# Position and height of the peak in lattice thermal conductivity

## 1. Premises and conventions

$T$ is the temperature, $\kappa$ the thermal conductivity, $C$ the heat capacity per volume, and $\ln$ the natural logarithm.

- **P1.** All three phonon branches have the dispersion $\omega=vk$ with one speed $v$. The spectrum is cut off at $k_D$, so that it holds $3n$ modes per volume, where $n$ is the number of atoms per volume. The Debye temperature is $\theta=\hbar v k_D/k_B$.
- **P2.** All phonons share one mean free path $\Lambda(T)$. Each scattering event returns them to local equilibrium, with isotropic directions.
- **P3.** Boundary scattering has probability $1/L$ per unit path. Umklapp scattering has probability $e^{-x}/L_0$ per unit path, with
$$x=\frac{\theta}{bT}.$$
The two act independently, and $L$, $L_0$, $b$ do not depend on $T$.
- **P4.** $C$ is given its low-temperature form, $C=AT^3$.

## 2. Ingredients

**Mean free path.** A phonon survives a path $s$ with probability $e^{-s/L}\exp(-s\,e^{-x}/L_0)$, because independent survival probabilities multiply. This is $e^{-s/\Lambda}$ with
$$\frac1\Lambda=\frac1L+\frac{e^{-x}}{L_0},\tag{1}$$
and the mean of $s$ is $\Lambda$.

**Conductivity.** Let $T$ vary slowly along $z$, and let $\mu$ be the cosine of the angle between a phonon's velocity and $z$. Directions in $d\mu$ hold the fraction $d\mu/2$ of the phonons. These phonons were last scattered, on average, a distance $\Lambda\mu$ back along $z$. To first order in the gradient they carry the energy density $u-C\Lambda\mu\,dT/dz$, with $u$ the local equilibrium value. The heat flux is
$$J=\int_{-1}^{1}\frac{d\mu}{2}\,v\mu\left(u-C\Lambda\mu\frac{dT}{dz}\right)=-\frac13Cv\Lambda\frac{dT}{dz}.$$
The term in $u$ is odd and drops out. Hence $\kappa=\tfrac13Cv\Lambda$.

**Cut-off.** Counting modes,
$$\int_0^{k_D}\frac{3k^2}{2\pi^2}\,dk=3n\quad\Rightarrow\quad k_D=(6\pi^2n)^{1/3},\qquad v=\frac{k_B\theta}{\hbar k_D}.$$

**Heat capacity.** A mode with $z=\hbar\omega/k_BT$ contributes $k_Bz^2/[4\sinh^2(z/2)]$. Here $z$ is a pure number, no longer the coordinate. With $k=k_BTz/(\hbar v)$ and $(k_B\theta/\hbar v)^3=6\pi^2n$, the sum over modes is
$$C=9nk_B\left(\frac T\theta\right)^3\int_0^{\theta/T}\frac{z^4\,dz}{4\sinh^2(z/2)}.\tag{2}$$
For $T\ll\theta$ the upper limit goes to infinity and the integral to $4\pi^4/15$. This gives P4 with
$$A=\frac{12\pi^4nk_B}{5\theta^3}.$$

## 3. Conductivity in one variable

Put $T=\theta/(bx)$ and $\rho=L/L_0$. Then
$$\kappa=\frac{Av}{3}\left(\frac\theta b\right)^3L\;\frac{x^{-3}}{1+\rho e^{-x}}.\tag{3}$$
Small $x$ means high $T$. Since $x$ is a monotonic function of $T$, a maximum in $x$ is a maximum in $T$.

## 4. Stationary points

Take the logarithm of (3) and differentiate:
$$\frac{d\ln\kappa}{dx}=-\frac3x+\frac{\rho e^{-x}}{1+\rho e^{-x}}
=\frac{\rho e^{-x}(x-3)-3}{x(1+\rho e^{-x})}.$$
The denominator is positive. Multiplying the numerator by the positive factor $e^x/\rho$ shows that the derivative has the sign of
$$h(x)=x-3-\frac{3e^x}{\rho}.$$
Setting $h=0$ gives the peak condition
$$\boxed{\frac{e^x}{x-3}=\frac{L}{3L_0}}\tag{4}$$

**Number of solutions.** Since $h''=-3e^x/\rho<0$, $h$ is concave and has at most two zeros. Its top lies where $3e^x/\rho=1$, that is, at
$$x=\ell\equiv\ln\frac{L}{3L_0},\qquad h(\ell)=\ell-4.$$

- $\ell<4$: $h<0$ everywhere, so $\kappa$ rises steadily with $T$ and has no peak.
- $\ell=4$: the two zeros merge at $x=4$. There is a stationary point, but no peak.
- $\ell>4$, that is, $L>3e^4L_0$, or $L/L_0$ above 164: there are two zeros.

**Which zero is the peak.** Let $\ell>4$. Then $h(3)<0$ and $h(4)=1-3e^4/\rho>0$. The smaller zero $x_-$ therefore lies between 3 and 4, and the larger zero $x_m$ lies above 4. Because $h$ is positive between them and negative outside:

- at $x_m$, $\kappa(x)$ changes from rising to falling: a local maximum, at $T_m=\theta/(bx_m)$;
- at $x_-$, $\kappa(x)$ changes from falling to rising: a local minimum, at the higher temperature $\theta/(bx_-)$.

Above the minimum, (3) grows without bound as $T^3$, because $\Lambda$ tends to a constant while $C=AT^3$ keeps growing. The peak is thus a local maximum of the model, and (4) must be solved on the branch $x>4$.

## 5. Solving for the position

The logarithm of (4) reads
$$x_m=\ell+\ln(x_m-3).\tag{5}$$
Iterate $x_{j+1}=\ell+\ln(x_j-3)$ from $x_0=\ell$.

- $h(\ell)>0$ and $\ell>4$ place $x_0$ between $x_-$ and $x_m$, so $x_0<x_m$.
- $\ln(\ell-3)>0$, so $x_1>x_0$.
- The map is increasing, so by induction the $x_j$ increase and stay below $x_m$.

A bounded increasing sequence converges. By continuity its limit solves (5), and $x_m$ is the one solution above 4. The iteration therefore converges to $x_m$.

## 6. Height

At the peak, (4) gives $e^{-x_m}/L_0=3/[L(x_m-3)]$. Insert this into (1):
$$\frac1{\Lambda_m}=\frac1L\left(1+\frac3{x_m-3}\right)=\frac1L\,\frac{x_m}{x_m-3}
\quad\Rightarrow\quad\Lambda_m=L\left(1-\frac3{x_m}\right).$$
Boundaries cause the fraction $1-3/x_m$ of the scattering events at the peak, and Umklapp processes cause $3/x_m$. With $C=A(\theta/bx_m)^3$,
$$\boxed{\kappa_{\max}=\frac{Av}{3}\left(\frac\theta b\right)^3L\,\frac{x_m-3}{x_m^4}}\tag{6}$$

## 7. Dependence on size

Vary $L$ and keep $L_0$, $\theta$, $b$, $A$, $v$ fixed.

**Local exponents.** Differentiate $x_m-\ln(x_m-3)=\ell$:
$$\frac{dx_m}{d\ln L}=\frac{x_m-3}{x_m-4}>0,\qquad
\frac{d\ln T_m}{d\ln L}=-\frac{x_m-3}{x_m(x_m-4)}.\tag{7}$$
From (6),
$$\frac{d\ln\kappa_{\max}}{d\ln L}=1+\left(\frac1{x_m-3}-\frac4{x_m}\right)\frac{x_m-3}{x_m-4}.$$
The bracket equals $-3(x_m-4)/[x_m(x_m-3)]$, so
$$\frac{d\ln\kappa_{\max}}{d\ln L}=1-\frac3{x_m}>0.\tag{8}$$
A larger $L$ gives a higher peak at a lower temperature.

**Large $L/L_0$.** Since $x_m>\ell$, $x_m\to\infty$ as $L/L_0\to\infty$. Divide (5) by $x_m$:
$$\frac{\ell}{x_m}=1-\frac{\ln(x_m-3)}{x_m}\to1.$$
Also $\ln(L/L_0)=\ell+\ln3$, so $x_m/\ln(L/L_0)\to1$. With (6),
$$T_m\simeq\frac{\theta}{b\ln(L/L_0)},\qquad
\kappa_{\max}\simeq\frac{Av}{3}\left(\frac\theta b\right)^3\frac{L}{[\ln(L/L_0)]^3},\tag{9}$$
where $\simeq$ means that the ratio of the two sides tends to 1. The position falls as $1/\ln L$ and the height grows as $L/(\ln L)^3$, with $L$ measured in units of $L_0$.

In this limit $\theta/T_m=bx_m\to\infty$, so the upper limit in (2) also goes to infinity at the peak. P4 is then consistent with P1 there.

## 8. Illustration: NaF crystal of width 5 mm

**Inputs.**

- Compiled values: $\theta=$ 430 K (Råsander 2015) and lattice constant $a=$ 4.63 Å (Wikipedia, 300 K). Both are used at all temperatures, and $\theta$ is identified with the cut-off in P1.
- The rock-salt cell holds 8 atoms, so $n=8/a^3$.
- Assumed model parameters: $b=$ 2 and $L_0=$ 20 nm. The boundary length $L$ is assumed equal to the width.

**Derived constants.**

| Quantity | Value |
|---|---|
| $n$ | 80.6 nm⁻³ |
| $v=k_B\theta/(\hbar k_D)$ | 3340 m/s |
| $A$ | 3.27 J m⁻³ K⁻⁴ |
| $L/L_0$ | 2.50 × 10⁵ |
| $\ell=\ln(L/3L_0)$ | 11.33 |

Here $\ell>4$, so a peak exists.

**Position.** The iteration of section 5 starts at $x_0=\ell$ and gives $x_1=$ 13.45, $x_2=$ 13.68, $x_3=$ 13.70. Its limit is $x_m=$ 13.70. Hence
$$T_m=\frac{\theta}{bx_m},$$
which is 15.7 K.

**Height.** The mean free path at the peak is $\Lambda_m=L(1-3/x_m)=$ 3.91 mm. Equation (6) gives $\kappa_{\max}=$ 5.50 × 10⁴ W/(m K).

**Both sides of the peak.** Equation (3) gives 8810 W/(m K) at $T_m/2$ and 2120 W/(m K) at $2T_m$. Both lie below $\kappa_{\max}$.

**The $T^3$ premise.** At $T_m$ the integral in (2) differs from $4\pi^4/15$ by a relative amount below $10^{-6}$. At the minimum, 71.7 K, it reaches the fraction 0.74 of that value. P4 thus agrees with (2) at the peak and overstates $C$ at the minimum.

**Size dependence.** By (7) and (8), the local exponents are −0.0805 for $T_m$ and 0.781 for $\kappa_{\max}$. The leading forms (9) give 17.3 K and 9.44 × 10⁴ W/(m K). Both exceed the values from (4) and (6).

Temperature $T$ is varied in the plot of $\kappa$ from (3) for three boundary lengths $L$, with $\theta$, $a$, $b$ and $L_0$ held at the values above. As $L$ grows from 0.05 mm to 5 mm, the peak becomes higher and moves to lower temperature.

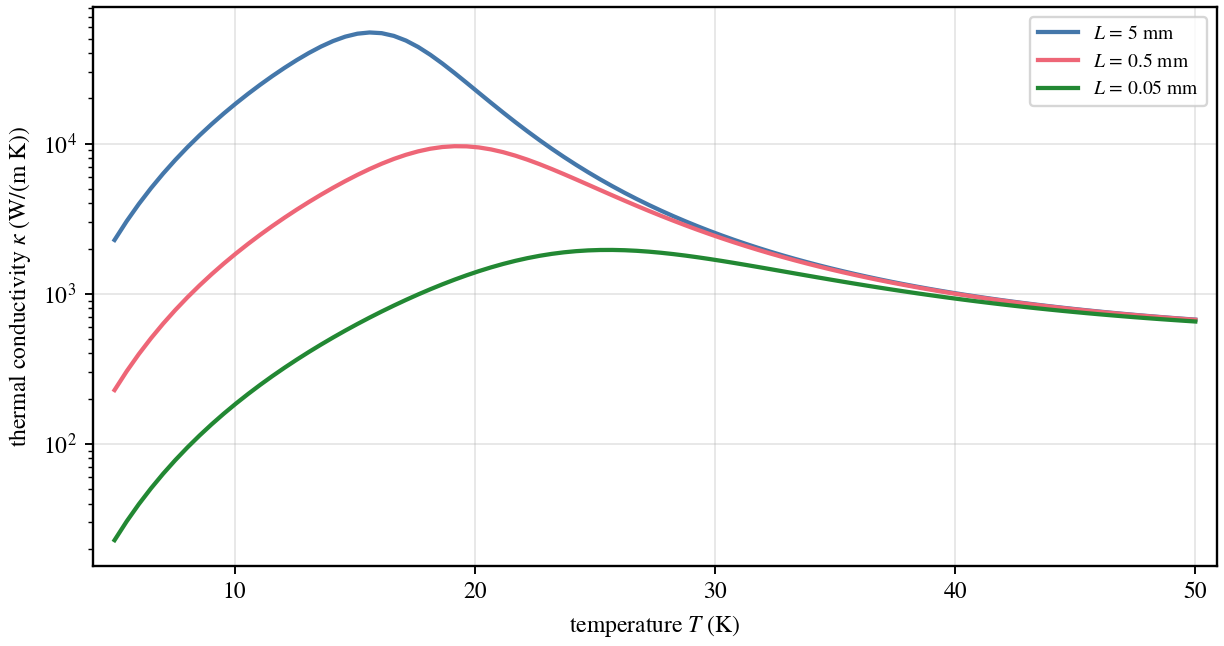

The peak position and height found here belong to the model with the assumed $b$, $L_0$ and $L$.